# How fast does diffusion clear a blind cavity when the rinse boundary layer resists too?

**Question**

I have a blind MEMS cavity, 50 µm deep, filled with a chloride solution. At time zero the wafer goes into flowing, chloride-free water. The liquid inside the cavity stays at rest, so chloride has to diffuse to the mouth and then cross a boundary layer half as thick as the cavity is deep.

If the mouth were held at zero concentration, I would expect a single exponential at late times. What replaces it when the boundary layer has a finite mass-transfer coefficient $k$? I would like the decay rate, the prefactor, and the time to bring the mean concentration down to a fraction 0.001 of its initial value.

---

**Answer**

The late mean concentration is still a single exponential, but both its rate and its prefactor depend on the number $B=kH/D$:

$$\bar C(t)\simeq C_0\,\frac{2B^2}{b_0^2\,(b_0^2+B^2+B)}\;e^{-b_0^2Dt/H^2},\qquad b_0\tan b_0=B,\quad 0<b_0<\frac{\pi}{2}.$$

For $k\to\infty$ this becomes $(8/\pi^2)\,C_0\,e^{-\pi^2Dt/(4H^2)}$. The derivation follows.

## 1. Premises

Let $x$ run from the closed bottom, $x=0$, to the mouth, $x=H$. A flux is positive when it points towards the mouth.

1. The cavity has straight walls and a uniform cross-section. Its liquid is at rest, and its walls neither pass, bind nor release chloride.
2. At $t=0$ the concentration is $C_0$ throughout the cavity. With premise 1, $C$ then depends on $x$ and $t$ alone.
3. The flux is $J=-D\,\partial C/\partial x$ with constant $D$. Any electrical coupling of chloride to the other ions is taken to be contained in this constant.
4. The water beyond the boundary layer contains no chloride. The flux leaving the mouth is $kC(H,t)$ at each instant, with constant $k$. This means that the layer resists transport but stores no chloride; section 7 examines that premise.

## 2. The equations

The chloride in a slice between $x$ and $x+dx$ changes by what enters minus what leaves. Per unit area,

$$\frac{\partial C}{\partial t}\,dx=J(x)-J(x+dx)=-\frac{\partial J}{\partial x}\,dx
\quad\Rightarrow\quad
\frac{\partial C}{\partial t}=D\,\frac{\partial^2C}{\partial x^2}.$$

No flux passes the bottom, and the diffusive flux arriving at the mouth equals the flux leaving it:

$$\frac{\partial C}{\partial x}\Big|_{x=0}=0,\qquad -D\,\frac{\partial C}{\partial x}\Big|_{x=H}=k\,C(H,t).$$

Now set $\xi=x/H$, $\tau=Dt/H^2$ and $u=C/C_0$. Multiplying the mouth condition by $H/(DC_0)$ produces the number $B$:

$$u_\tau=u_{\xi\xi},\qquad u_\xi(0,\tau)=0,\qquad u_\xi(1,\tau)=-B\,u(1,\tau),\qquad u(\xi,0)=1.$$

This problem has at most one solution. The difference $w$ of two solutions starts at zero and obeys

$$\frac{d}{d\tau}\,\frac12\int_0^1w^2\,d\xi=\int_0^1w\,w_{\xi\xi}\,d\xi=-B\,w(1,\tau)^2-\int_0^1w_\xi^2\,d\xi\le0,$$

so $w$ stays zero. It is therefore enough to construct one solution.

## 3. The modes

Try $u=X(\xi)\,T(\tau)$. Dividing the diffusion equation by $XT$ gives $T'/T=X''/X$. The left side depends on $\tau$ and the right side on $\xi$, so both equal a constant $-\lambda$:

$$T=e^{-\lambda\tau},\qquad X''=-\lambda X,\qquad X'(0)=0,\qquad X'(1)=-B\,X(1).$$

This is a regular self-adjoint Sturm–Liouville problem, so $\lambda$ is real. To find its sign, multiply the equation for $X$ by $X$ and integrate by parts:

$$\lambda\int_0^1X^2\,d\xi=-\int_0^1XX''\,d\xi=B\,X(1)^2+\int_0^1X'^2\,d\xi.$$

The right side is not negative. It vanishes if $X$ is constant and $X(1)=0$, which is the trivial solution $X=0$. Hence $\lambda>0$, and we may write $\lambda=b^2$ with $b>0$.

The condition at the bottom removes the sine and leaves $X=\cos b\xi$. The condition at the mouth becomes

$$-b\sin b=-B\cos b\quad\Rightarrow\quad b\tan b=B.$$

The division by $\cos b$ is allowed: if $\cos b$ were zero, the condition would require $b\sin b=0$, which is false there.

**Where the roots lie.** On each interval $n\pi<b<(n+\tfrac12)\pi$, with $n=0,1,2,\dots$, the derivative of $b\tan b$ is $\tan b+b/\cos^2b>0$. The function rises from zero to infinity, so the interval holds one root $b_n$. Between these intervals $\tan b$ is negative, and at multiples of $\pi$ it is zero, so neither place gives a root for $B>0$.

The modes therefore decay as $e^{-b_n^2\tau}$, with rates $Db_n^2/H^2$ in ordinary time.

## 4. Fitting the initial state

**Orthogonality.** For two modes with different roots,

$$(b_m^2-b_n^2)\int_0^1X_mX_n\,d\xi=\Big[X_mX_n'-X_nX_m'\Big]_0^1.$$

At $\xi=0$ both derivatives vanish. At $\xi=1$ the bracket is $-B X_mX_n+B X_nX_m=0$. The modes are thus orthogonal, and the Sturm–Liouville theorem states that they are complete for square-integrable functions on the interval.

**Normalisation.** Direct integration gives

$$N_n=\int_0^1\cos^2b_n\xi\,d\xi=\frac12\left(1+\frac{\sin b_n\cos b_n}{b_n}\right).$$

From $\tan b_n=B/b_n$ it follows that

$$\sin^2b_n=\frac{B^2}{b_n^2+B^2},\qquad \sin b_n\cos b_n=\frac{B\,b_n}{b_n^2+B^2},$$

and therefore

$$N_n=\frac{b_n^2+B^2+B}{2\,(b_n^2+B^2)}.$$

**Coefficients.** Projecting the initial value $u=1$ on mode $n$ gives

$$a_n=\frac{1}{N_n}\int_0^1\cos b_n\xi\,d\xi=\frac{\sin b_n}{b_nN_n},\qquad
u(\xi,\tau)=\sum_{n=0}^{\infty}a_n\cos(b_n\xi)\,e^{-b_n^2\tau}.$$

For any $\tau>0$ the exponentials make this series and its derivatives converge uniformly near that $\tau$. It can then be differentiated term by term, so it satisfies the diffusion equation and both boundary conditions.

## 5. The mean concentration

Averaging over the depth multiplies each term by another factor $\sin b_n/b_n$. With $m=\bar C/C_0$,

$$m(\tau)=\sum_{n=0}^{\infty}M_n\,e^{-b_n^2\tau},\qquad
M_n=\frac{\sin^2b_n}{b_n^2N_n}=\frac{2B^2}{b_n^2\,(b_n^2+B^2+B)}.$$

Each $M_n$ is positive. Parseval's theorem for the function $1$ gives $\sum_nM_n=\int_0^1 1^2\,d\xi=1$, as the initial mean requires.

These two facts also bound what is lost by keeping the slowest mode alone. Every other mode decays at least as fast as the one with $b_1$, so

$$0<m(\tau)-M_0e^{-b_0^2\tau}\le(1-M_0)\,e^{-b_1^2\tau}.$$

Since $b_1>b_0$, the bound divided by the leading term tends to zero. This proves the late-time formula stated at the top. Setting its leading term equal to a target fraction $r<M_0$ gives the rinse time

$$t_r\simeq\frac{H^2}{D\,b_0^2}\,\ln\frac{M_0}{r}.$$

**A check by total area.** Let $U(\xi)=\int_0^\infty u\,d\tau$. Integrating the diffusion equation over all $\tau$ gives $U''=0-1=-1$, with $U'(0)=0$ and $U'(1)=-BU(1)$. The solution is $U=(1-\xi^2)/2+1/B$, and its average over the depth is

$$\int_0^\infty m\,d\tau=\sum_{n=0}^{\infty}\frac{M_n}{b_n^2}=\frac13+\frac1B.$$

In ordinary time the area under $\bar C/C_0$ is $H^2/(3D)+H/k$: the internal and external contributions add.

## 6. The two limits

**Perfectly rinsed mouth, $B\to\infty$.** Each $b_n$ stays in its bounded interval while $\tan b_n=B/b_n$ grows without bound, so $b_n\to(n+\tfrac12)\pi$. Writing

$$M_n=\frac{2}{b_n^2\,(1+1/B+b_n^2/B^2)}$$

shows that $M_n\to2/b_n^2$. For $n\ge1$ the terms are bounded by $2/(n^2\pi^2)$, whose sum converges, so the limit may be taken term by term:

$$\frac{\bar C}{C_0}=\frac{8}{\pi^2}\sum_{n=0}^{\infty}\frac{1}{(2n+1)^2}\,\exp\!\left[-\frac{(2n+1)^2\pi^2Dt}{4H^2}\right].$$

At late times the term $n=0$ remains:

$$\bar C\simeq\frac{8}{\pi^2}\,C_0\,e^{-\pi^2Dt/(4H^2)}.$$

The factor $8/\pi^2$ belongs to this limit. For finite $k$ it is replaced by $M_0$.

**Mouth-limited clearing, $B\to0$.** Because $\tan b>b$ on $(0,\pi/2)$, we have $b_0^2<B$, so $b_0\to0$. Then $b_0\tan b_0/b_0^2\to1$, which means $b_0^2/B\to1$. The amplitude follows from

$$M_0=\frac{2}{(b_0^2/B)\,(b_0^2/B+B+1)}\to1.$$

Premise 4 thus leads to $\bar C\simeq C_0e^{-kt/H}$ in this limit.

For any finite $B>0$, the inequalities $b_0<\pi/2$ and $b_0^2<B$ show that the slowest rate lies below both limiting rates, $\pi^2D/(4H^2)$ and $k/H$.

The slowest decay rate in units of $D/H^2$, which is $b_0^2$, is plotted against $B$ for a boundary layer without storage, together with its two limits. It follows the mouth-limited rate at small $B$ and levels off towards $\pi^2/4$ at large $B$. Near $B=\pi^2/4$, where the limiting rates cross, it lies clearly below both, so neither limit alone describes the clearing there.

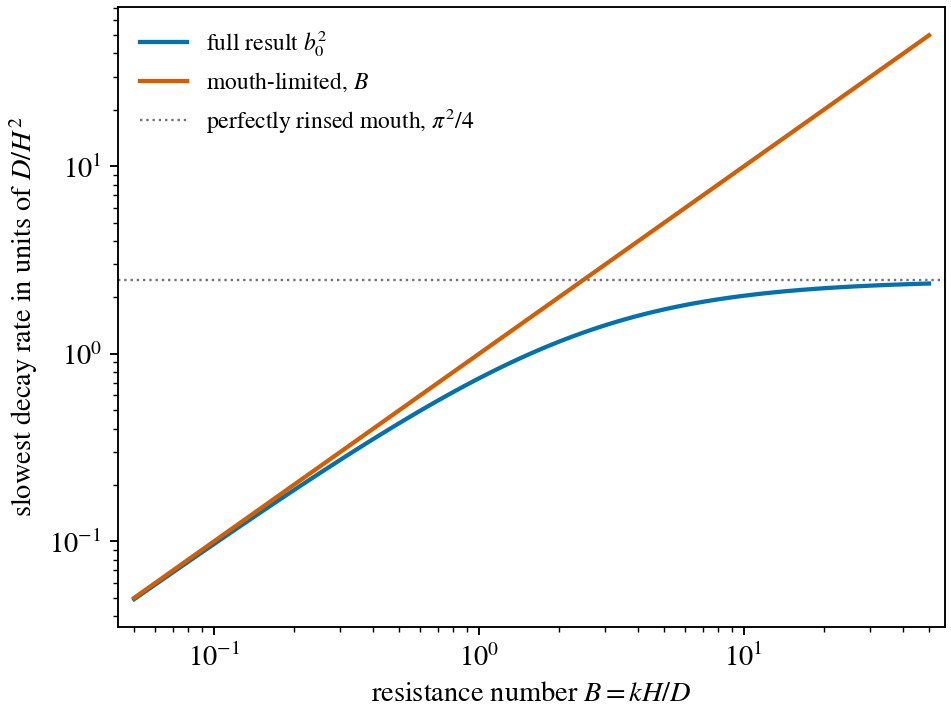

## 7. What a thick boundary layer does to the premise

Model the boundary layer as a stagnant film of thickness $\delta$, with the same $D$ and the same cross-section as the cavity. Its outer edge is held at zero concentration. If the film is in a steady state, its profile is linear, and the flux through it is $DC(H,t)/\delta$. Hence

$$k=\frac{D}{\delta},\qquad B=\frac{H}{\delta}.$$

A real change in concentration also has to fill or empty the film. To see the effect, keep the diffusion equation in the film as well. Cavity and film then form one column of scaled length $L=1+1/B$, closed at the bottom and held at zero at the far end. Its modes are $\cos q_n\xi$ with

$$q_n=\frac{(n+\frac12)\pi}{L}.$$

**The slowest rate falls.** Since $q_0(1+1/B)=\pi/2$, the angle $\varphi=\pi/2-q_0$ equals $q_0/B$. Therefore

$$q_0\tan q_0=\frac{q_0}{\tan\varphi}<\frac{q_0}{\varphi}=B=b_0\tan b_0.$$

As $b\tan b$ increases on $(0,\pi/2)$, this gives $q_0<b_0$. Storage in the film slows the late decay.

**The prefactor changes too.** Let the film start free of chloride. The initial state is then $1$ for $\xi<1$ and $0$ beyond. Each mode has the norm $\int_0^L\cos^2q_n\xi\,d\xi=L/2$. Projecting the initial state and then averaging over the cavity gives

$$m_{\rm film}(\tau)=\sum_{n=0}^{\infty}G_n\,e^{-q_n^2\tau},\qquad
G_n=\frac{2}{L}\left(\frac{\sin q_n}{q_n}\right)^2.$$

The corresponding leading-mode rinse time has $q_0$ and $G_0$ in place of $b_0$ and $M_0$. Comparing the two times measures what premise 4 costs for this film.

## 8. Numbers for the chloride-filled cavity

Take $H=$ 50 µm and the target $r=$ 0.001. For the model, the diffusion coefficient is assumed to be $D=$ 2000 µm²/s, and the film thickness is assumed to be $\delta=$ 25 µm. Then

- the transfer coefficient is $k=D/\delta=$ 80 µm/s;
- the resistance number is $B=kH/D=$ 2;
- the diffusion time is $H^2/D=$ 1.25 s;
- the first root of $b\tan b=B$ is $b_0=$ 1.077.

The table gives the slowest rate, its prefactor in the mean, and the time at which the leading term reaches $r$.

| Model of the mouth | Slowest rate (1/s) | Prefactor | Time to reach $r$ (s) |
|---|---:|---:|---:|
| Held at zero concentration | 1.97 | 0.811 | 3.39 |
| Transfer coefficient $k$, no storage | 0.928 | 0.964 | 7.41 |
| Same film, with storage | 0.877 | 0.912 | 7.77 |

For the model with $k$, the bound of section 5 shows that at the listed time the omitted modes add at most a fraction 3 × 10⁻³³ of the target itself.

The film's resistance multiplies the rinse time by 2.18. Including its storage lengthens the time by a further 4.90 percent. In this model, a rinse timed for a perfectly clean mouth would stop too early: at 3.39 s the leading term with finite $k$ still leaves a mean of 0.0414 $C_0$, which is 41.4 times the target.